Drive-rate-dependent Barkhausen exponents of a mean-field ferroelectric wall

Result

A ferroelectric wall creeps and jumps through a pinning landscape while the applied field rises at a steady rate. Its jumps have size S and duration T. For a dimensionless drive rate 0 < c < 1, their densities below the cutoffs are

n_S(S) ∝ S^(−(3−c)/2),  n_T(T) ∝ T^(−(2−c)).

The system is a model ferroelectric memory film with one wall that moves sideways. Two derivations follow. They share the equation of motion and part ways after it.

Model and units

The wall has one coordinate x and velocity v = dx/dt. The film has polarisation ±P on the two sides of the wall, so a field E pushes with force 2PE per unit wall area. The other forces per unit wall area are a friction −γv, a depolarising restoring force −kx and a pinning force f(x). Inertia is left out:

γv = 2PE(t) − kx + f(x),  E(t) = E₀ + rt,  r > 0.

The pinning force is Brownian in position. Its increments are Gaussian, independent and of zero mean, with

⟨[f(x) − f(x′)]²⟩ = 2D|x − x′|.

An avalanche is a stretch of motion between two successive zeros of v. Its size S is the distance covered and its duration T is the time taken. If w is the length of the wall in the film plane, the switched charge is 2PwS, so charge and distance have the same exponent.

The wall moves forward, and each step dx meets a fresh increment of f. With dt = dx/v the force balance gives

γ dv = (2Pr/v − k) dx + df.

Measure time in γ/k, velocity in D/(kγ) and distance in D/k². Call the scaled quantities t, u and s. Then

du = (c/u − 1) ds + dβ,  variance of dβ = 2 ds,  (1)

c = 2Pγr/D.

The stiffness k has dropped out of c. Since ds = u dt, the same motion in time is

du = (c − u) dt + dβ,  variance of dβ = 2u dt,  (2)

in the Itô convention, where the coefficient is taken at the start of the step. At u = 0 the drift is c > 0, so the rising field restarts the wall. Both forms are Markov: the future depends on the present u alone.

Derivation 1: first passage to rest

Follow a wall that has velocity u now, and ask whether it is still moving after a time t. Let Q(u,t) be the probability that it has not yet stopped. Equation (2) gives the backward equation

∂Q/∂t = (c − u) ∂Q/∂u + u ∂²Q/∂u²,

with Q = 0 at u = 0 and Q = 1 at t = 0 for u > 0.

Step 1. Try Q = q(ξ) with ξ = u/(e^t − 1). The left side is −ξ e^t q′/(e^t − 1). The right side is [(c − u)q′ + ξq″]/(e^t − 1). Put u = ξ(e^t − 1), and t cancels:

ξq″ + (c + ξ)q′ = 0.

Step 2. One integration gives q′ ∝ ξ^(−c) e^(−ξ). This is integrable at ξ = 0 for c < 1. The conditions q(0) = 0 and q(∞) = 1 then fix

q′(ξ) = ξ^(−c) e^(−ξ)/Γ(1−c).

Step 3. The density of the stopping time is

p(t|u) = −∂Q/∂t = ξ^(1−c) e^(−ξ) e^t / [(e^t − 1) Γ(1−c)].

Step 4. An avalanche starts at u = 0, not at finite u, so we count those that reach a small level u₀. From a lower level ε, the chance to reach u₀ before stopping is h(ε)/h(u₀), where

u h″ + (c − u)h′ = 0,  h(0) = 0.

Hence h′ ∝ u^(−c) e^u, and h ∝ u^(1−c) for small u. The number of avalanches that reach u₀ therefore varies as u₀^(−(1−c)). From there each one continues with the density p(t|u₀). The time spent before reaching u₀ scales as u₀ and vanishes with it. The density of all avalanches is, up to a constant factor,

n_T(t) = lim u₀^(−(1−c)) p(t|u₀) = e^t (e^t − 1)^(−(2−c))/Γ(1−c),  u₀ → 0.

For t ≪ 1 this is t^(−(2−c))/Γ(1−c), the duration law. For t ≫ 1 it falls as e^(−(1−c)t). In ordinary units the decay time of this cutoff is γ/[k(1−c)].

Step 5. For the size, replace time by distance. Let Q_S(u,s) be the probability that the wall is still moving after a distance s. Equation (1) gives

∂Q_S/∂s = (c/u − 1) ∂Q_S/∂u + ∂²Q_S/∂u².

Set u = λu′ and s = λ²s′. The term −1 becomes −λ, while the other terms keep their form. For s ≪ 1 choose λ = √s. The limit λ → 0 removes the restoring term and leaves

∂Q_S/∂s = (c/u) ∂Q_S/∂u + ∂²Q_S/∂u².

Step 6. Try Q_S = g(ζ) with ζ = u²/(4s). The derivatives are

∂Q_S/∂s = −ζg′/s,
(c/u) ∂Q_S/∂u = cg′/(2s),
∂²Q_S/∂u² = g′/(2s) + ζg″/s.

Therefore ζg″ + [(1+c)/2 + ζ]g′ = 0, and

g′(ζ) = ζ^(−(1+c)/2) e^(−ζ)/Γ((1−c)/2).

Step 7. The stopping-distance density is

p_S(s|u) = ζg′/s = ζ^((1−c)/2) e^(−ζ)/[s Γ((1−c)/2)].

The function h of step 4 also serves here, because dividing its equation by u gives the one for motion in s. The same limit u₀ → 0 yields

n_S(s) = 2^(−(1−c)) s^(−(3−c)/2)/Γ((1−c)/2),  s ≪ 1.

This is the size law.

Derivation 2: counting restarts

This route solves no stopping problem. It lets the wall run through many avalanches and asks how often it is close to rest.

Step 1. Start at u = 0 and let p(u,t) be the density of u at a later time. Equation (2) gives the forward equation

∂p/∂t = −∂J/∂u,  J = (c − u)p − ∂(up)/∂u,

with J = 0 at u = 0, because the wall restarts there. The solution is

p(u,t) = u^(c−1) e^(−u/θ)/[Γ(c) θ^c],  θ = 1 − e^(−t).

To check it, insert it in J. This gives J = up(1/θ − 1), which vanishes as u^c at u = 0. Both sides of the forward equation then equal p(1−θ)(u/θ − c)/θ. The integral of p over u is 1.

Step 2. Let ν(t) dt be the mean weight of avalanche starts in dt. Every zero restarts the same process, so this weight is proportional to the occupation of a thin layer 0 < u < ε. That occupation varies as ε^c θ^(−c). Divide out the fixed factor ε^c and let ε → 0:

ν(t) ∝ (1 − e^(−t))^(−c).

Step 3. Let N(t) be the number of avalanches longer than t, per unit of start weight. Since p integrates to 1 over u > 0, the wall is moving at time t with probability 1. The current avalanche began at some t′ < t and lasts longer than t − t′. Summing over t′ gives

∫₀^t ν(t′) N(t − t′) dt′ = 1.  (3)

The Laplace transform of (3) is a product, so ν determines N.

Step 4. Try N(t) ∝ (e^t − 1)^(−(1−c)). With y = e^(t′) and Y = e^t, the integral in (3) becomes

∫₁^Y (y − 1)^(−c) (Y − y)^(c−1) dy = Γ(1−c)Γ(c) = π/sin(πc).

It does not depend on t, as (3) demands. Hence

n_T(t) = −dN/dt ∝ e^t (e^t − 1)^(−(2−c)),

the function found in derivation 1, with the same power law T^(−(2−c)) and the same cutoff.

Step 5. For the size, count restarts along the distance s. For s ≪ 1 the rescaling u = λu′, s = λ²s′ again removes the restoring term from (1). The forward equation is

∂p/∂s = −∂(cp/u)/∂u + ∂²p/∂u².

Its solution from u = 0 with no flux through u = 0 is

p(u,s) = u^c e^(−u²/(4s)) / [2^c Γ((1+c)/2) s^((1+c)/2)].

Its flux cp/u − ∂p/∂u = up/(2s) vanishes at u = 0.

Step 6. The occupation of a thin layer now varies as ε^(1+c) s^(−(1+c)/2). The start weight is therefore ν_S(s) ∝ s^(−(1+c)/2). Equation (3), with distance in place of time, is solved by N_S(s) ∝ s^(−(1−c)/2), because

∫₀^s s′^(−(1+c)/2) (s − s′)^(−(1−c)/2) ds′ = π/cos(πc/2)

does not depend on s. Differentiation gives n_S(s) ∝ s^(−(3−c)/2).

A consistency check

At small t, equation (2) keeps its form under u = λu′, t = λt′ once the restoring term is dropped. Velocity then scales as t and distance as t². Put s ∝ t² in N_S ∝ s^(−(1−c)/2), and the result is t^(−(1−c)), which is N at small t. The two exponents thus shift together with c.

Several ramp rates

Take a film with assumed values P = 0.2 C/m², γ = 10⁶ Pa s/m, k = 10¹² Pa/m and D = 4 × 10¹⁷ Pa²/m. The unit of distance D/k² is 400 nm and the unit of time γ/k is 1000 ns. The power laws hold for sizes and durations far below these units. Three ramps give:

r = 100 V/(nm s): c = 0.10, size exponent 1.45, duration exponent 1.90, cutoff decay time 1110 ns.

r = 300 V/(nm s): c = 0.30, size exponent 1.35, duration exponent 1.70, cutoff decay time 1430 ns.

r = 600 V/(nm s): c = 0.60, size exponent 1.20, duration exponent 1.40, cutoff decay time 2500 ns.

Here each exponent is the positive power by which the density falls. A faster ramp lowers both exponents, so long and large avalanches gain weight relative to short and small ones. These numbers belong to the model film.

The full duration density is set against its short-time power law for the slowest and the fastest of these ramps, r = 100 and 600 V/(nm s), with P, γ, k and D as above. Well below γ/k the two forms coincide for each ramp, and the faster ramp gives the less steep line. At longer durations the slow-ramp density soon drops below its power law, whereas the fast-ramp density first runs somewhat above its own and falls below it only later.

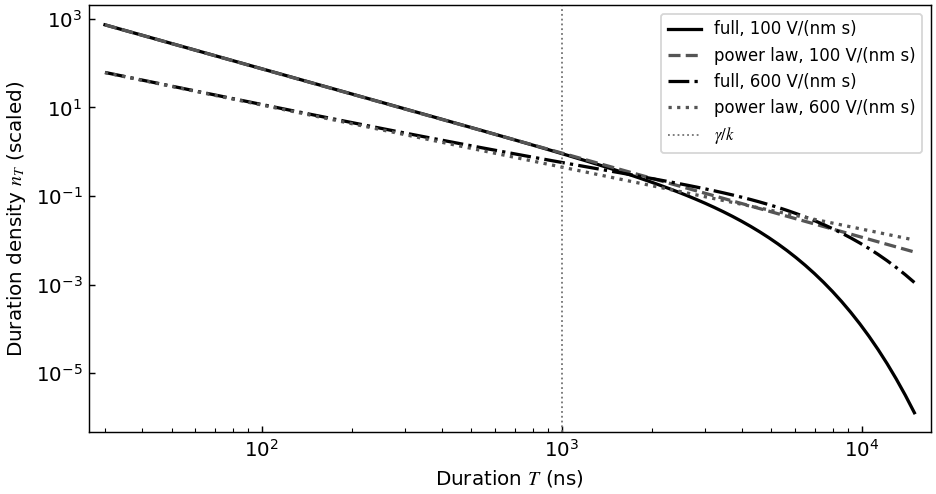

To read the drive rate from a measured size exponent a of this model, use c = 3 − 2a. The duration exponent must then equal 2a − 1.

What each route assumes

Both routes:
• One coordinate describes the wall, and its motion is overdamped.
• The restoring force is linear in x.
• The pinning force has independent Gaussian increments with variance proportional to distance.
• The field rises at a constant rate, and an avalanche ends when v = 0.
• The size law uses s ≪ 1. The duration formula keeps the restoring force at every t.

Derivation 1:
• The wall is absorbed at u = 0, and c < 1 makes the solution normalisable.
• Avalanches from rest are the limit of launches from a small velocity u₀, weighted by u₀^(−(1−c)).

Derivation 2:
• The wall restarts at u = 0 with no probability flux through that point, and 0 < c < 1 makes both factors in (3) integrable.
• Every zero of v is a fresh start, so the avalanches are independent of one another.
• The weight of starts is read from the occupation of a thin layer next to u = 0.